# Midway between two measured wafers: margin comments

**The result.** Between two cleans of an etch chamber, let $t$ count the wafers processed, treated as a real coordinate with $t=0$ at one measured wafer and $t=d$ at the next. Write the etch rate as $f(t)+X(t)$, where $f$ is a known trend and $X$ is a Gaussian process with mean zero and covariance

$$\operatorname{Cov}[X(t),X(t')]=S^2e^{-|t-t'|/L},\qquad S>0,\ L>0.$$

Both measurements are free of noise. Then the posterior variance of the rate at $t=d/2$ is

$$V=S^2\tanh\frac{d}{2L},$$

and for a limit $0<v<S^2$,

$$V\le v\quad\Longleftrightarrow\quad d\le 2L\,\operatorname{artanh}\frac{v}{S^2}.$$

**On "rate" and "drift".** Since $f$ is known, adding it shifts the posterior mean and leaves the variance unchanged. All the work can therefore be done on $X$.

**On the notation.** Write $X_0$, $X_m$ and $X_d$ for $X$ at $0$, $d/2$ and $d$, and set

$$r=e^{-d/(2L)},\qquad 0<r<1.$$

The correlation between the midpoint and either end is $r$. The correlation between the two ends is $e^{-d/L}=r^2$.

## First derivation: the smallest prediction error

This route uses covariances. It finds the best weighted sum of the two measured values, then shows that its error variance is the posterior variance.

**Step 1: write the error.** Predict $X_m$ by $w_0X_0+w_dX_d$. Expanding the square and inserting the three correlations gives the mean squared error in units of $S^2$:

$$J=1-2r(w_0+w_d)+w_0^2+w_d^2+2r^2w_0w_d.$$

**Step 2: separate the weights.** The product $w_0w_d$ couples the two unknowns. The sum $s=w_0+w_d$ and the difference $g=w_0-w_d$ remove the coupling, because $w_0^2+w_d^2=(s^2+g^2)/2$ and $2w_0w_d=(s^2-g^2)/2$. Hence

$$J=1-2rs+\frac{1+r^2}{2}s^2+\frac{1-r^2}{2}g^2.$$

**Step 3: complete the square.**

$$J=\frac{1-r^2}{1+r^2}+\frac{1+r^2}{2}\left(s-\frac{2r}{1+r^2}\right)^2+\frac{1-r^2}{2}g^2.$$

Both squares have positive coefficients, so the minimum is reached when both vanish. The weights are then equal, which is a result here and was not put in by symmetry:

$$w_0=w_d=w=\frac{r}{1+r^2}=\frac{1}{2\cosh(d/2L)}.$$

The smallest error variance is $S^2(1-r^2)/(1+r^2)$.

**Step 4: why this is the posterior variance.** A smallest error among weighted sums is not yet a conditional variance. Consider the residual $E=X_m-w(X_0+X_d)$. Its covariance with the left measured value is

$$\operatorname{Cov}(E,X_0)=S^2\left[r-w(1+r^2)\right]=0,$$

and the covariance with $X_d$ is the same expression. The variables are jointly Gaussian, so zero covariance implies that $E$ is independent of the pair $(X_0,X_d)$. Now write

$$X_m=w(X_0+X_d)+E.$$

Once the two values are known, the first term is a number and $E$ keeps its full distribution. The posterior variance is thus the variance of $E$. It does not depend on the values read, so a sampling plan can be fixed before any wafer is measured.

**Step 5: the hyperbolic form.** Multiply numerator and denominator by $1/r=e^{d/(2L)}$:

$$V=S^2\frac{1-r^2}{1+r^2}=S^2\frac{e^{d/(2L)}-e^{-d/(2L)}}{e^{d/(2L)}+e^{-d/(2L)}}=S^2\tanh\frac{d}{2L}.$$

**Step 6: the spacing.** Put $q=v/S^2$, with $0<q<1$. Since $1+r^2>0$, the condition $(1-r^2)/(1+r^2)\le q$ is equivalent to $1-q\le r^2(1+q)$, that is, to

$$e^{-d/L}\ge\frac{1-q}{1+q}.$$

Taking logarithms and changing sign reverses the inequality:

$$d\le L\ln\frac{1+q}{1-q}=2L\,\operatorname{artanh}q.$$

**On the other measured wafers.** The statement conditions on two wafers, although more may have been measured. Take another one at $t=-u$, with $u>0$. Its covariance with the residual is

$$S^2\left[re^{-u/L}-w\left(e^{-u/L}+r^2e^{-u/L}\right)\right]=S^2e^{-u/L}\left[r-w(1+r^2)\right]=0.$$

The same cancellation occurs for a wafer beyond $d$. Thus $E$ is independent of all these measurements together, and adding them leaves $V$ unchanged.

**On taking the plain average.** Weights of one half give $s=1$ and $g=0$. Step 3 then shows an error variance above the minimum by

$$S^2\frac{(1-r)^4}{2(1+r^2)}.$$

The optimal weights add up to $1/\cosh(d/2L)<1$, so the optimal prediction draws the average towards the known trend.

## Second derivation: drift dynamics and Bayes' theorem

This route starts from an equation of motion. It follows the drift from the left wafer to an intermediate one, then lets the right wafer act as evidence. It treats a general position first and takes the midpoint at the end.

**Step 1: the dynamics.** Let

$$dX=-\frac{X}{L}\,dt+S\sqrt{\frac{2}{L}}\,dW,$$

where $W$ is a standard Wiener process, whose increment over a length $a$ has variance $a$. Start the equation at or before the first wafer considered, with a Gaussian value of mean zero and variance $S^2$ that is independent of the later increments of $W$.

**Step 2: solve over a finite stretch.** Multiply by $e^{t/L}$. This factor is smooth and not random, so the ordinary product rule holds and the term in $X$ cancels:

$$d\left(e^{t/L}X\right)=S\sqrt{\frac{2}{L}}\,e^{t/L}\,dW.$$

Integrating from $t$ to $t+a$ gives

$$X(t+a)=e^{-a/L}X(t)+\eta.$$

Here $\eta$ is Gaussian, has mean zero and is independent of everything up to $t$. Its variance follows from adding the variances of the independent increments:

$$\operatorname{Var}\eta=\frac{2S^2}{L}\int_0^a e^{-2u/L}\,du=S^2\left(1-e^{-2a/L}\right).$$

**Step 3: check that this is the stated process.** If $X(t)$ has variance $S^2$, then $X(t+a)$ has variance $S^2e^{-2a/L}+S^2(1-e^{-2a/L})=S^2$. The variance therefore stays constant. Multiplying the solution by $X(t)$ and averaging gives the covariance $S^2e^{-a/L}$. A Gaussian process is fixed by its mean and covariance, so the dynamics and the original statement describe the same process.

**Step 4: apply Bayes' theorem.** Put the unmeasured wafer at distance $a$ from the left measured wafer and $b$ from the right one, with $a,b>0$ and $a+b=d$. Write $\alpha=e^{-a/L}$ and $\beta=e^{-b/L}$. Let $x_0$ and $x_d$ be the measured values and $x$ the unknown one. The step from left to unknown supplies the prior, and the step from unknown to right supplies the likelihood:

$$p(x\mid x_0,x_d)\propto\exp\left[-\frac{(x-\alpha x_0)^2}{2S^2(1-\alpha^2)}-\frac{(x_d-\beta x)^2}{2S^2(1-\beta^2)}\right].$$

**Step 5: read off the precision.** The exponent is quadratic in $x$, so the posterior is Gaussian. Its inverse variance is minus twice the coefficient of $x^2$:

$$\frac1{V(a,b)}=\frac{1}{S^2(1-\alpha^2)}+\frac{\beta^2}{S^2(1-\beta^2)}=\frac{1-\alpha^2\beta^2}{S^2(1-\alpha^2)(1-\beta^2)}.$$

The factor $\beta^2$ in the second term arises because the right wafer reports $\beta x$ plus noise, and not $x$ plus noise. After the fractions are added, the result is symmetric in $a$ and $b$, although the calculation ran from left to right.

**Step 6: hyperbolic form.** Use $1-\alpha^2=2\alpha\sinh(a/L)$, its counterpart for $\beta$, and $1-\alpha^2\beta^2=2\alpha\beta\sinh(d/L)$. Then

$$V(a,b)=\frac{2S^2\sinh(a/L)\sinh(b/L)}{\sinh(d/L)}.$$

At $a=b=d/2$, the identity $\sinh(d/L)=2\sinh(d/2L)\cosh(d/2L)$ gives

$$V=S^2\tanh\frac{d}{2L}.$$

**Step 7: the spacing.** The derivative of $\tanh y$ is $1/\cosh^2y>0$, and $\tanh y$ rises from 0 towards 1 as $y$ runs from 0 to infinity. For $0<v/S^2<1$ there is therefore one value of $d$ at which $V=v$, namely $2L\,\operatorname{artanh}(v/S^2)$. Smaller spacings satisfy the limit and larger ones break it.

**On the other measured wafers, again.** Given $x_0$, earlier values do not enter the step to $x$. Given $x_d$, the densities of later values do not contain $x$. Extra measurements outside the gap thus contribute factors without $x$, which disappear on normalisation.

## Comments on using the formula

**Why the midpoint is the place to test.** The product formula for hyperbolic sines turns the general variance into

$$V(a,b)=S^2\,\frac{\cosh(d/L)-\cosh\left((a-b)/L\right)}{\sinh(d/L)}.$$

The subtracted cosine is smallest at $a=b$. The midpoint therefore has the largest variance in the gap, and a limit met there is met at every position between the two measured wafers.

**A model chamber.** Assume $S=$ 0.05 nm/s and $L=$ 60 wafers. Let the required standard deviation be at most 0.02 nm/s. The limit $v$ is the square of this number, so $v/S^2=$ 0.160 and

$$d_{\max}=2L\,\operatorname{artanh}\frac{v}{S^2}$$

equals 19.4 wafers. If every wafer number divisible by 20 is measured, the midpoint standard deviation is 0.0203 nm/s, which breaks the requirement.

**On whole wafers.** Rounding $d_{\max}$ down gives a spacing of 19 wafers. This number is odd, so no wafer sits at the midpoint. The two wafers nearest to it have $|a-b|=1$ and the variance

$$S^2\,\frac{\cosh(d/L)-\cosh(1/L)}{\sinh(d/L)}.$$

Their standard deviation is 0.0198 nm/s, within the requirement. For an even spacing the midpoint is a wafer, and the continuous condition is both necessary and sufficient. For an odd spacing it is sufficient, since the nearest wafers have a smaller variance than the midpoint.

**On variance and standard deviation.** The argument of artanh is a ratio of variances. Inserting the ratio of standard deviations instead would give a spacing of 50.8 wafers in the model chamber. The midpoint standard deviation at that spacing is 0.0316 nm/s, above the requirement.

**On a rule without artanh.** The derivative of $\tanh y$ is at most 1 for $y\ge0$, and both $\tanh y$ and $y$ start at zero. Hence $\tanh y\le y$ and

$$V\le\frac{S^2d}{2L}.$$

The simpler choice $d\le2Lv/S^2$ therefore meets the limit. In the model chamber it allows 19.2 wafers.

**On when the variance becomes available.** The formula uses the right-hand wafer, which is processed after the midpoint wafer. It describes a retrospective estimate. Before the right-hand wafer is measured, the left one is the nearest evidence, and Step 2 of the second derivation gives, at a distance $u$ past it,

$$V_1(u)=S^2\left(1-e^{-2u/L}\right).$$

At $u=d/2$ this is $S^2(1-r^2)$, larger than $V$ by the factor $1+e^{-d/L}$. For the model chamber with a spacing of 20 wafers, the standard deviation at the midpoint is 0.0266 nm/s before the second measurement and 0.0203 nm/s after it.

If the limit has to hold at the moment of processing, the condition $V_1(u)\le v$ gives

$$u\le-\frac L2\ln\left(1-\frac{v}{S^2}\right),$$

which is 5.23 wafers in the model chamber. The same condition governs the wafers after the last measurement before a clean, since no measured wafer follows them within the interval.

**On the average wafer.** A limit on the midpoint is a limit on the worst position. Averaging $V(a,d-a)$ uniformly over $0<a<d$ gives

$$\overline V=S^2\left(\coth\frac dL-\frac Ld\right),$$

because the integral of $\cosh((2a-d)/L)$ over the gap is $L\sinh(d/L)$. At a spacing of 20 wafers in the model chamber, $\sqrt{\overline V}$ is 0.0166 nm/s. A specification therefore has to say whether it concerns the worst position or the average.

The midpoint curve after the second measurement reaches the limit of 0.02 nm/s at a spacing of 19.4 wafers. It is plotted against the spacing $d$ for the model chamber, with $S=$ 0.05 nm/s and $L=$ 60 wafers held fixed, together with the midpoint standard deviation before that measurement and with $\sqrt{\overline V}$. The curve before the second measurement crosses the limit at a smaller spacing, and the one for the average crosses it at a larger spacing.

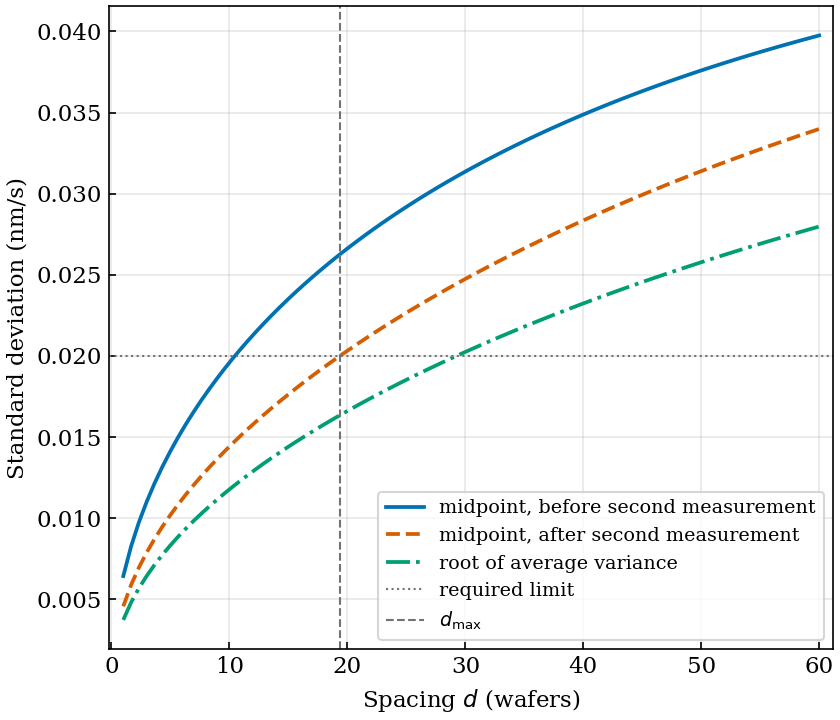

## What each route assumes

**Common premises.** Both routes take $f$, $S$ and $L$ as known. Both place the two measured wafers in the same interval between cleans and treat the variance $S^2$ as constant over it. Both take the measured values as the true rates of those wafers. Uncertainty in the trend or in the parameters is not part of $V$.

**The first route: covariances, then Gaussianity.** Steps 1 to 3 use a zero mean and three correlations. They hold for any distribution with these moments, and there $S^2\tanh(d/2L)$ is the smallest mean squared error among weighted sums of the two values. Joint Gaussianity enters in Step 4, where zero covariance becomes independence and the error variance becomes the posterior variance.

This route also accepts another correlation function $\rho$, provided that $|\rho(d)|<1$. Replacing the midpoint-to-end correlation by $\rho(d/2)$ and the end-to-end correlation by $\rho(d)$ gives

$$V_\rho=S^2\left[1-\frac{2\rho(d/2)^2}{1+\rho(d)}\right].$$

For $\rho(t)=e^{-t^2/(2\ell^2)}$, with a length $\ell>0$, this becomes $S^2[1-1/\cosh(d^2/4\ell^2)]$. The hyperbolic tangent thus belongs to the exponential covariance, and a different covariance requires its own spacing rule.

**The second route: Gaussian steps without further memory.** This route assumes the linear dynamics and independent Gaussian increments from the start. The present value then carries all the information that earlier values hold about the future. That property allows the posterior to be built from one prior factor and one likelihood factor, and it removes the measurements outside the gap without a separate covariance calculation.

**Where freedom from noise enters.** In the second route, $x_0$ and $x_d$ are inserted as exact values of the process. In the first, the measured variables have variance $S^2$ with no added term. Suppose instead that each reading has an independent Gaussian error of variance $n$, and put $\nu=n/S^2$. The error $J$ gains $\nu(w_0^2+w_d^2)=\nu(s^2+g^2)/2$, and the same minimisation gives

$$V_\nu=S^2\left[1-\frac{2r^2}{1+r^2+\nu}\right].$$

The fraction increases with $r$, so $V_\nu$ falls as the spacing shrinks. Its limit at zero spacing is $S^2\nu/(2+\nu)$, and two noisy readings cannot bring the variance below this floor.

The weight becomes $w=r/(1+r^2+\nu)$, and the bracket $r-w(1+r^2)$ equals $r\nu/(1+r^2+\nu)>0$. The residual is then correlated with readings outside the gap, so those readings can reduce the variance further. The statement that two neighbouring wafers suffice therefore rests on noise-free measurement as well as on the exponential covariance.